## Where the assumption enters

**Student:** The harmonic flux law gives the steady growth rate of a II-VI compound as $ab/(a+b)$, where $a$ and $b$ are the two beam fluxes times their sticking probabilities. It rests on the premise that no atom re-evaporates. But an atom held by a finite binding energy on a hot surface has a finite rate of escape. Which step uses the premise, and how wrong is the law for CdSe(001) once it is dropped?

**Lecturer:** To find the step we need the model written out. Take the (001) face of a zinc-blende crystal, in which planes of Cd and planes of Se alternate, and describe it as $N$ sites per unit area. Each site is the top of a column of alternating atoms, so it is either Cd-terminated or Se-terminated. Atoms do not move between columns. Let $\theta$ be the Cd-terminated fraction, and let the index II stand for Cd and VI for Se.

The beams deliver constant fluxes $J_{\rm II}$ and $J_{\rm VI}$, counted in atoms per unit area and time, so that a Se$_2$ molecule counts as two. A Cd atom sticks with probability $s_{\rm II}$ on a Se-terminated site and with probability zero on a Cd-terminated one. A Se atom sticks with probability $s_{\rm VI}$ on a Cd-terminated site and with probability zero on a Se-terminated one. Both probabilities are independent of the fluxes and of the neighbouring sites. Define

$$a=s_{\rm II}J_{\rm II},\qquad b=s_{\rm VI}J_{\rm VI}.$$

Cd then attaches at the rate $a(1-\theta)$ per unit area, and Se at the rate $b\theta$.

**Student:** The atoms that fail to stick go back into the vacuum. Haven't you included re-evaporation already?

**Lecturer:** Those atoms leave the termination of the site as it was. By re-evaporation I mean the departure of an atom that has become the top of a column. Its departure exposes the atom beneath, which belongs to the other element, so the termination changes. Call the fluxes of such departing atoms $F_{\rm II}$ and $F_{\rm VI}$. The net rates of incorporation are

$$R_{\rm II}=a(1-\theta)-F_{\rm II},\qquad R_{\rm VI}=b\theta-F_{\rm VI}.\tag{1}$$

Each net Cd atom creates one Cd-terminated site and each net Se atom removes one, so

$$N\frac{d\theta}{dt}=R_{\rm II}-R_{\rm VI}.\tag{2}$$

In the steady state the two net rates are equal. Their common value $R$ is the growth rate in CdSe formula units per unit area and time.

The assumption is the step $F_{\rm II}=F_{\rm VI}=0$ in (1). It turns the steady-state condition into $a(1-\theta)=b\theta$, with the solution

$$\theta_0=\frac{a}{a+b},\qquad R_0=\frac{ab}{a+b}=(a+b)\,\theta_0(1-\theta_0).\tag{3}$$

The index 0 marks quantities without re-evaporation. That one step acts in two places: it removes a loss from the growth rate, and it removes two terms from the balance that fixes $\theta$.

## The cost of one evaporated atom

**Student:** Then the repair looks trivial. I keep $\theta_0$, subtract the evaporating Cd, and get $R=R_0-F_{\rm II}$.

**Lecturer:** The same argument applied to Se gives $R=R_0-F_{\rm VI}$. Your two answers disagree unless the two losses are equal, and by (2) a difference between the net rates makes $\theta$ move. So let $\theta$ adjust, and set both net rates in (1) equal to $R$. Subtracting one equation from the other gives

$$\theta=\theta_0+\frac{F_{\rm VI}-F_{\rm II}}{a+b}.\tag{4}$$

For the rate, multiply the Cd equation by $b$ and the Se equation by $a$, and add them. The terms in $ab\theta$ cancel, which leaves $(a+b)R=ab-bF_{\rm II}-aF_{\rm VI}$, or

$$R=R_0-(1-\theta_0)F_{\rm II}-\theta_0F_{\rm VI}.\tag{5}$$

Neither equation uses an expansion or a particular law of evaporation. The loss of growth rate is a weighted mean of your two guesses.

**Student:** The weights bother me. Equation (5) says that an evaporated Cd atom costs less than one formula unit, although each formula unit needs one Cd atom.

**Lecturer:** What the site loses is time. Follow one site without evaporation. While it is Se-terminated it captures Cd at the rate $a/N$, so it waits for a mean time $N/a$. It then waits for a mean time $N/b$ to capture Se. One cycle adds one formula unit and takes

$$\frac{N}{a}+\frac{N}{b}=\frac{N}{R_0},$$

which is the harmonic law again.

Now let one Cd atom evaporate. The site is back in the Se-terminated state and has to repeat the wait $N/a$. During that time an undisturbed site would have added $(R_0/N)(N/a)=1-\theta_0$ formula units on average, and this is the weight of $F_{\rm II}$ in (5). An evaporated Se atom costs the wait $N/b$, which is worth $\theta_0$ formula units.

## The first correction

**Student:** Equation (5) still contains two unknown fluxes, and they depend on $\theta$.

**Lecturer:** To close it we need one more premise. Let each top atom leave independently of its neighbours, at a rate $k_{\rm II}$ for Cd and $k_{\rm VI}$ for Se. Define

$$d_{\rm II}=Nk_{\rm II},\qquad d_{\rm VI}=Nk_{\rm VI},\qquad D=d_{\rm II}+d_{\rm VI}.$$

Each $d$ is the flux that would leave a face fully terminated by that element. Then $F_{\rm II}=d_{\rm II}\theta$ and $F_{\rm VI}=d_{\rm VI}(1-\theta)$, and (2) becomes

$$N\frac{d\theta}{dt}=(a+d_{\rm VI})-(a+b+D)\,\theta.$$

This equation is linear, so any initial coverage relaxes exponentially, with the time constant $\tau=N/(a+b+D)$, to

$$\theta=\frac{a+d_{\rm VI}}{a+b+D}.\tag{6}$$

Insert this in $R=a(1-\theta)-d_{\rm II}\theta$. The numerator is $a(b+d_{\rm II})-d_{\rm II}(a+d_{\rm VI})$, in which the terms $ad_{\rm II}$ cancel, so

$$R=\frac{ab-d_{\rm II}d_{\rm VI}}{a+b+D}.\tag{7}$$

To compare (7) with the harmonic law, introduce two dimensionless numbers,

$$\varepsilon=\frac{D}{a+b},\qquad \eta=\frac{d_{\rm II}d_{\rm VI}}{ab}.$$

Then $R=R_0(1-\eta)/(1+\varepsilon)$, and the fractional deficit of the growth rate is

$$\delta=1-\frac{R}{R_0}=\frac{\varepsilon+\eta}{1+\varepsilon}.\tag{8}$$

At fixed beams $\varepsilon$ is of first order in the evaporation rates and $\eta$ is of second order. The law with its first correction is therefore

$$R\simeq\frac{ab}{a+b}\left(1-\frac{d_{\rm II}+d_{\rm VI}}{a+b}\right).\tag{9}$$

**Student:** That depends on the sum of the two evaporation rates. On a surface that is mostly Se-terminated, Se evaporation should matter more than Cd evaporation.

**Lecturer:** On such a surface more atoms are in a position to leave as Se, but each departure costs less. Evaluate (5) at $\theta_0$. The Cd loss is $d_{\rm II}\theta_0$ with the weight $1-\theta_0$, and the Se loss is $d_{\rm VI}(1-\theta_0)$ with the weight $\theta_0$. Both carry the factor $\theta_0(1-\theta_0)$, so together they remove $\theta_0(1-\theta_0)D=R_0\varepsilon$, in agreement with (9).

The coverage does distinguish the two elements. Subtracting $\theta_0$ from (6) gives

$$\theta-\theta_0=\frac{b\,d_{\rm VI}-a\,d_{\rm II}}{(a+b)(a+b+D)}.\tag{10}$$

The surface moves toward Se termination when $ad_{\rm II}>bd_{\rm VI}$, and toward Cd termination when the inequality is reversed. By (6), equal coverages now require $a-b=d_{\rm II}-d_{\rm VI}$ instead of $a=b$. The growing crystal still takes up Cd and Se in equal numbers, because the two net rates are equal in the steady state.

## How far the first order can be trusted

**Student:** I would have compared the evaporation with the growth rate, yet your small parameter compares it with $a+b$. If one beam is very weak, $\eta$ can be large while $\varepsilon$ is small. How do you know that (9) is any good?

**Lecturer:** Your ratio $D/R_0$ controls the error of (9). From (8), the part of the deficit that the first order misses is

$$\delta-\varepsilon=\frac{\eta-\varepsilon^2}{1+\varepsilon}.$$

Since $(d_{\rm II}-d_{\rm VI})^2\ge0$, we have $d_{\rm II}d_{\rm VI}\le D^2/4$, and hence

$$\eta\le\frac{D^2}{4ab}=\varepsilon\,\frac{D}{4R_0}.$$

Likewise $(a+b)^2\ge4ab$ gives $\varepsilon^2\le D^2/(4ab)$. Both $\eta$ and $\varepsilon^2$ thus lie between zero and the same bound, so the magnitude of their difference cannot exceed it. The denominator $1+\varepsilon$ is at least one, and therefore

$$\frac{|\delta-\varepsilon|}{\varepsilon}\le\frac{D}{4R_0}.\tag{11}$$

The size of the first correction is $D/(a+b)$, and its relative error is at most $D/(4R_0)$. A very weak beam makes $R_0$ small and the bound large. In the case you describe, with $\eta$ large and $\varepsilon$ small, the missed part $\delta-\varepsilon$ is close to $\eta$, so (9) fails. The condition $D\ll4R_0$ is sufficient for (9), and it also makes $\varepsilon$ small, because $\varepsilon\le D/(4R_0)$.

## Can the correction be absorbed or subtracted?

**Student:** The sticking probabilities are adjustable anyway. I could lower them a little and keep the harmonic law.

**Lecturer:** You can match one pair of fluxes that way, but you cannot match a range in which both fluxes vary independently. To first order the reciprocal of (9) is

$$\frac1R\simeq\frac1a+\frac1b+\frac{D}{ab}.\tag{12}$$

With any constant sticking probabilities, the harmonic law makes $1/R$ a function of the Cd flux plus a function of the Se flux. The last term of (12) contains the product of the fluxes and cannot be split in that way.

This gives a way to isolate the correction. At one temperature, take the growth rate at the original fluxes, with each beam doubled in turn, and with both doubled. Form the combination

$$\Delta=\frac1{R(a,b)}-\frac1{R(2a,b)}-\frac1{R(a,2b)}+\frac1{R(2a,2b)}.$$

Any term that depends on a single flux drops out. The last term of (12) contributes $D/(ab)$ times $1-\tfrac12-\tfrac12+\tfrac14=\tfrac14$. To first order, then,

$$\varepsilon\simeq4R(a,b)\,\Delta.\tag{13}$$

The right-hand side is built from ratios of growth rates, so it requires neither the sticking probabilities nor the site density.

**Student:** It would be simpler to close both shutters, measure how fast the crystal sublimes, and subtract that from $R_0$.

**Lecturer:** That measures a different combination of the rates. With $a=b=0$, equation (7) gives

$$R_{\rm off}=-\frac{d_{\rm II}d_{\rm VI}}{d_{\rm II}+d_{\rm VI}}.$$

This is a harmonic law for removal, since a column has to lose Cd and Se alternately. Its magnitude is below the smaller of the two $d$, whereas the first correction to growth depends on their sum. Take $d_{\rm VI}=0$ as a check. With the shutters closed, the surface becomes Se-terminated and then loses nothing. With the shutters open, the Cd beam keeps creating Cd-terminated sites from which Cd can leave, and the deficit is $d_{\rm II}/(a+b+d_{\rm II})$.

## The size of the correction for CdSe(001)

**Student:** None of this tells me yet whether the correction matters for CdSe. I want a number.

**Lecturer:** Start with the site density. The compiled lattice constants of wurtzite CdSe, as listed by PVEducation with no temperature stated, are $a_w$ = 4.2985 Å and $c_w$ = 7.0152 Å. I assume that the zinc-blende crystal has the same volume $\Omega$ per formula unit. The hexagonal cell has the volume $(\sqrt3/2)a_w^2c_w$ and holds two formula units, while the cubic cell of edge $\ell$ holds four. Hence

$$\Omega=\frac{\sqrt3}{4}a_w^2c_w,\qquad \ell=(4\Omega)^{1/3},\qquad N=\frac{2}{\ell^2},$$

where the last relation counts two atoms per cube face in each (001) plane. This gives $\ell$ = 6.078 Å and $N$ = 5.41 × 10¹⁴ cm⁻². The thickness grows at the speed $v=\Omega R$.

Let the beams supply $J_{\rm II}$ = 3.0 × 10¹⁴ and $J_{\rm VI}$ = 1.2 × 10¹⁵ atoms cm⁻² s⁻¹. Assume sticking probabilities $s_{\rm II}$ = 0.8 and $s_{\rm VI}$ = 0.5, independent of temperature. Then $a$ = 2.4 × 10¹⁴ cm⁻² s⁻¹ and $b$ = 6.0 × 10¹⁴ cm⁻² s⁻¹. The harmonic law predicts $\theta_0$ = 0.286 and $R_0$ = 1.71 × 10¹⁴ cm⁻² s⁻¹, which is a speed of 0.0962 nm/s.

For evaporation at the substrate temperature $T$, assume Arrhenius rates

$$k_{\rm II}=\nu\,e^{-E_{\rm II}/k_BT},\qquad k_{\rm VI}=\nu\,e^{-E_{\rm VI}/k_BT},$$

where $k_B$ is Boltzmann's constant. The assumed prefactor is $\nu$ = 1 × 10¹³ s⁻¹, and the assumed barriers are $E_{\rm II}$ = 1.6 eV and $E_{\rm VI}$ = 1.7 eV. The results that follow belong to this model of the surface and are not measured properties of CdSe.

At $T$ = 550 K the rates are $k_{\rm II}$ = 0.0218 s⁻¹ and $k_{\rm VI}$ = 0.00265 s⁻¹, to be compared with $(a+b)/N$ = 1.55 s⁻¹. The first correction is $\varepsilon$ = 1.58%, and the full deficit from (8) is $\delta$ = 1.56%. The relative error of the first order is 0.82%, inside the bound of 1.9% set by (11). The Cd-terminated fraction falls from 0.286 to 0.283, and the steady state is approached with $\tau$ = 0.635 s.

**Student:** How badly would my shortcuts have done?

**Lecturer:** Subtracting the Cd loss at fixed coverage gives a deficit $d_{\rm II}\theta_0/R_0=d_{\rm II}/b$, which is 1.97% and too large. Subtracting the Se loss gives $d_{\rm VI}/a$, which is 0.597% and too small. Subtracting the sublimation rate with closed shutters gives 0.745%, also too small. The four-rate estimate (13), evaluated with rates from (7), gives 1.57%, within 2% of $\varepsilon$ in relative terms.

**Student:** You picked one temperature, and the rates are exponential in it.

**Lecturer:** Keep the beams fixed and vary the temperature in (7) and (8).

| $T$ (K) | $\varepsilon$ (%) | $\eta$ (%) | $\delta$ (%) | $v$ (nm/s) |
|---|---|---|---|---|
| 500 | 0.0528 | 1.11 × 10⁻⁵ | 0.0528 | 0.0962 |
| 550 | 1.58 | 0.0118 | 1.56 | 0.0947 |
| 600 | 26.8 | 3.89 | 24.2 | 0.0729 |
| 625 | 93.4 | 50.0 | 74.1 | 0.0249 |

Heating increases both $d$, which lowers the numerator of (7) and raises its denominator. The deficit therefore rises steadily with temperature as long as the crystal grows. Solving (8) numerically, it reaches 1% at 543 K and 10% at 582 K. Growth stops when $d_{\rm II}d_{\rm VI}=ab$, that is, at

$$T_*=\frac{E_{\rm II}+E_{\rm VI}}{k_B\ln\!\left(N^2\nu^2/ab\right)},\tag{14}$$

which is 632 K in the model. Above $T_*$ the crystal loses material with both beams on. This threshold is the condition $\eta=1$, so it is set by the second-order term that (9) omits.

Varying the temperature in (7) at the fixed beams, $a$ = 2.4 × 10¹⁴ cm⁻² s⁻¹ and $b$ = 6.0 × 10¹⁴ cm⁻² s⁻¹, gives the growth speed plotted here beside the harmonic law and its first correction (9). The full result stays within 1% of the harmonic value of 0.0962 nm/s up to 543 K, then falls away and changes sign at $T_*$ = 632 K. The first correction follows the onset of this fall, but at higher temperatures it overestimates the loss and reaches zero too early.

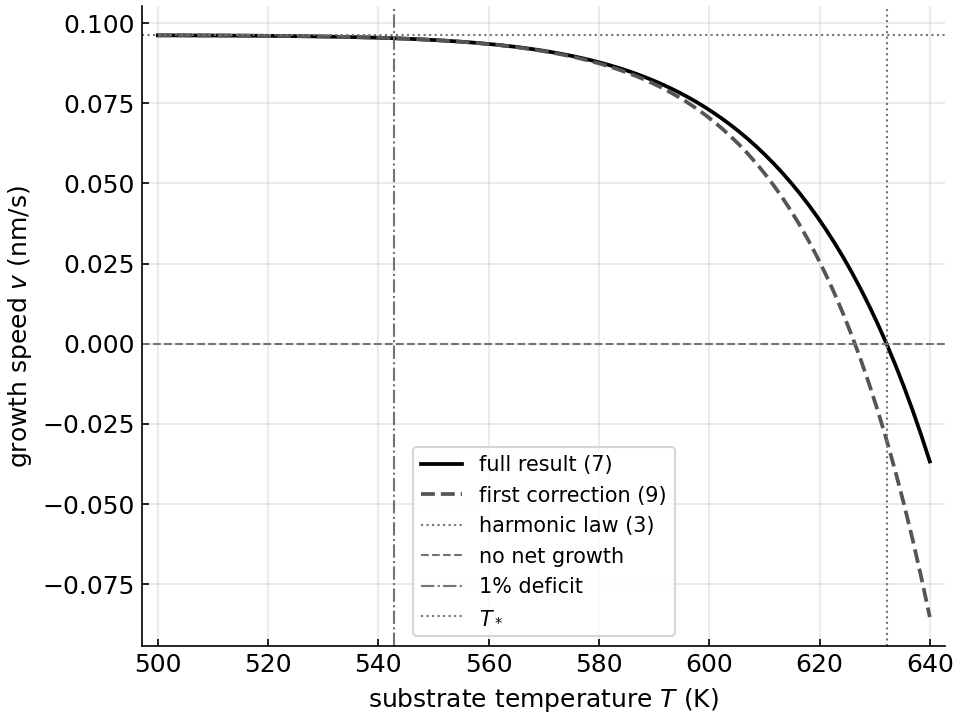

**Student:** Can I push the correction down without cooling the substrate?

**Lecturer:** Yes, because both $\varepsilon$ and $\eta$ decrease when either flux is raised. Doubling the Se flux at 550 K lowers the deficit, taken relative to the harmonic law at the new fluxes, from 1.56% to 0.917%. As $b\to\infty$ at fixed $a$, equation (7) tends to $R=a$ for any finite evaporation rates, and the harmonic law has the same limit. In that limit a Cd atom is covered before it can leave, and a departed Se atom is replaced with no loss of time.

## What the number rests on

**Student:** I still object to two of your inputs. The barriers are assumed, and you let Se leave atom by atom when it might leave as Se$_2$.

**Lecturer:** Take the pairs first, since (4) and (5) hold for them too. Suppose that a pair leaves from two neighbouring Se-terminated sites and that the terminations are randomly distributed. Then $F_{\rm VI}=d_{\rm VI}(1-\theta)^2$, where $d_{\rm VI}$ is still the flux of atoms from a fully Se-terminated face. By (4) the shift of $\theta$ is of first order, so evaluating the losses in (5) at $\theta_0$ makes an error of second order. Dividing the loss by $R_0$ from (3) gives

$$\delta\simeq\frac{d_{\rm II}+(1-\theta_0)\,d_{\rm VI}}{a+b}.\tag{15}$$

With the same $d_{\rm VI}$ at 550 K, the first correction changes from 1.58% to 1.53%.

The barriers have a larger effect. Lowering both by an energy $\Delta E$ multiplies $\varepsilon$ by $e^{\Delta E/k_BT}$ and $\eta$ by the square of that factor. For $\Delta E$ = 0.1 eV at 550 K the factor is 8.25, and the deficit becomes 12.2%. Raising both barriers by the same amount gives 0.191%. To fix $\varepsilon$ for a particular surface you therefore need its evaporation rates, or the four growth rates that enter (13).

**Student:** Then under which premises may I use the harmonic law?

**Lecturer:** You need a steady state, two terminations that alternate in each column, and constant probabilities of sticking on the opposite termination with none on the like one. If top atoms also evaporate independently, the growth rate is (7). The harmonic law then overestimates it by the fraction $\delta$ of $R_0$, which to first order is $(d_{\rm II}+d_{\rm VI})/(a+b)$, with a relative error of at most $D/(4R_0)$. For the model of CdSe(001) at the stated fluxes, that fraction stays below 1% up to 543 K.